Exchange noise and the S–T₀ relaxation rate: predict the response

Take a model Si/SiGe double dot with one electron in each dot. A micromagnet makes the Zeeman energies of the two dots differ by Δ, with Δ/(2πħ) = 100 MHz. The exchange energy is J, with an assumed J/(2πħ) = 50 MHz. You will change one condition at a time and predict whether relaxation speeds up or slows down, and by how much.

1. The rate

In the space of T₀ (σz = +1) and S (σz = −1), the Hamiltonian is

H = (J/2) σz + (Δ/2) σx.

Its level splitting is E = √(J² + Δ²), and the transition frequency is ω₀ = E/ħ. Define θ by cos θ = J/E and sin θ = Δ/E. The eigenstates are

upper: |e⟩ = cos(θ/2)|T₀⟩ + sin(θ/2)|S⟩
lower: |g⟩ = −sin(θ/2)|T₀⟩ + cos(θ/2)|S⟩.

Exchange noise δJ(t) adds V = (δJ/2) σz.

Pause: which part of σz can move population between |e⟩ and |g⟩?

The off-diagonal part, ⟨e|σz|g⟩ = −sin θ. The diagonal part shifts the levels and transfers no population.

Let the noise be stationary with zero mean, weak enough for second order in δJ, and with a spectrum that is smooth across the transition linewidth. Define

C(ω) = ∫ dt exp(iωt) ⟨δJ(t)δJ(0)⟩, with t from −∞ to ∞.

Fermi's golden rule then gives

Γ(e→g) = sin²θ C(ω₀)/(4ħ²)
Γ(g→e) = sin²θ C(−ω₀)/(4ħ²).

The population difference approaches its stationary value at the sum of these rates. With the symmetrised two-sided spectrum S_J(ω) = [C(ω) + C(−ω)]/2, the sum is

1/T₁ = [Δ²/(J² + Δ²)] S_J(ω₀)/(2ħ²).

2. A noise model

To predict a response, you must know how S_J changes with J and with frequency. Assume that J depends exponentially on a gate voltage, J ∝ exp(V/V₀). To first order, δJ = J δV/V₀, so the noise amplitude grows in proportion to J. Assume also that the voltage noise is classical with a 1/f spectrum over the frequencies used here:

S_J(ω) = κJ²/|ω|, with an assumed κ = 10⁻⁶.

Insert this at ω₀ = E/ħ:

1/T₁ = κ J²Δ²/(2ħE³).

At the starting point, E/(2πħ) = 112 MHz, the rate is 56.2 s⁻¹ and T₁ = 17.8 ms. Here Δ = 2J, so E = √5 J and sin²θ = 4/5. Each change below starts from this point and leaves the other parameters fixed.

3. Change A: double the voltage-noise amplitude

Predict the factor before reading on.

Reasoning: a spectrum is quadratic in the amplitude, and neither the eigenstates of H nor ω₀ depends on κ. The rate must rise fourfold.

Calculation: κ becomes 4κ, and the rate becomes 225 s⁻¹.

4. Change B: raise the Zeeman difference to 200 MHz

A larger Δ mixes S and T₀ more strongly. Does the rate therefore rise?

Reasoning: the mixing factor sin²θ is already 4/5 and cannot exceed 1, so it can gain at most a factor 5/4. Meanwhile E grows from √5 J to √17 J, and the 1/f spectrum at ω₀ falls by the factor √(5/17). Since 17/5 is larger than (5/4)², the loss wins. The rate falls.

Calculation: the new rate is 35.9 s⁻¹, which is 0.638 times the starting rate.

5. Change C: lower the Zeeman difference to 10 MHz

Raising Δ slowed relaxation. Will lowering it speed relaxation up?

Reasoning: now Δ = J/5, so sin²θ is below 1/25. Compared with 4/5, the mixing factor has dropped by more than a factor 20. The splitting E cannot fall below J, so the spectrum at ω₀ gains less than a factor √5, which is below 3. The new rate must be less than 3/20 of the old one.

Calculation: the new rate is 5.92 s⁻¹, or 0.105 times the starting rate.

Both directions lower the rate, so a maximum lies between them. The logarithmic slope locates it:

d ln(1/T₁)/d ln Δ = 2 − 3Δ²/E².

The slope is positive for Δ < √2 J and negative for Δ > √2 J. The maximum is at Δ/(2πħ) = 70.7 MHz, below the starting value.

6. Change D: raise the exchange to 100 MHz

Three things change together: the noise amplitude, the mixing and the frequency. Which way does the rate go?

Reasoning: at fixed Δ, the rate is proportional to (J²/E²) × (1/E). Doubling J makes it equal to Δ, so J²/E² rises from 1/5 to 1/2, a factor 5/2. E grows, but by less than a factor 2, because Δ has stayed fixed. The rate therefore rises by a factor between 5/4 and 5/2.

Calculation: the new rate is 111 s⁻¹, or 1.98 times the starting rate.

7. Change E: raise the exchange to 800 MHz

Would you extend the trend of change D?

Reasoning: J is now 16 times its starting value. The factor J²/E² started at 1/5 and cannot exceed 1, so it gains less than a factor 5. E grows from √5 times the old J to more than 16 times the old J, which is a factor above 7. The new rate must be below 5/7 of the starting rate.

Calculation: the new rate is 38.4 s⁻¹, or 0.683 times the starting rate.

The slope explains the reversal:

d ln(1/T₁)/d ln J = 2 − 3J²/E².

It changes sign at J = √2 Δ, which is J/(2πħ) = 141 MHz. Change D stays below this value, and change E passes it.

8. Change F: replace the 1/f spectrum by a white one

Let the white spectrum have the same S_J at the starting ω₀. The starting rate is then unchanged, because the rate formula takes S_J at ω₀. Now repeat change B and raise the Zeeman difference to 200 MHz. Does the rate still fall?

Reasoning: the fall in change B came from the lower noise at the higher frequency. A white spectrum removes that loss and leaves the gain in mixing. The rate must rise, by no more than a factor 5/4.

Calculation: sin²θ goes from 4/5 to 16/17. The rate becomes 66.1 s⁻¹, or 1.18 times the starting rate. The same change of Δ has the opposite sign of effect under the two spectra.

Change F is change B with a different spectrum, so the plot shows 1/T₁ against Δ/(2πħ) for both spectra, with J/(2πħ) = 50 MHz and κ = 10⁻⁶ held fixed and the white level set to the 1/f value at the starting ω₀. The curves cross at the starting point, Δ/(2πħ) = 100 MHz. To the right of it the 1/f curve, already past its maximum, falls, while the white-noise curve keeps rising and flattens.

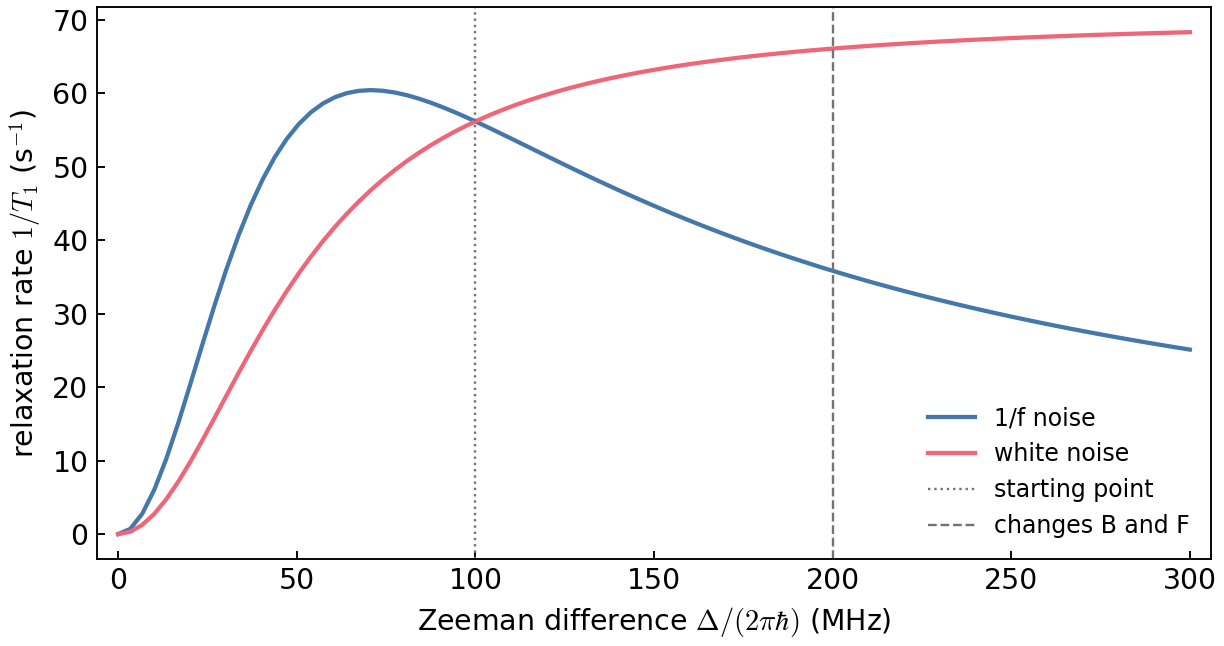

9. Collect the predictions

Rate relative to the starting point:

A. Voltage-noise amplitude doubled: 4
B. Δ/(2πħ) raised to 200 MHz: 0.638
C. Δ/(2πħ) lowered to 10 MHz: 0.105
D. J/(2πħ) raised to 100 MHz: 1.98
E. J/(2πħ) raised to 800 MHz: 0.683
F. As B, with white noise: 1.18

For a further change of J, Δ or κ in this model, multiply three factors: the change in sin²θ, the change in κJ², and the change in 1/ω₀. Their product is the response of 1/T₁, and its inverse is the response of T₁.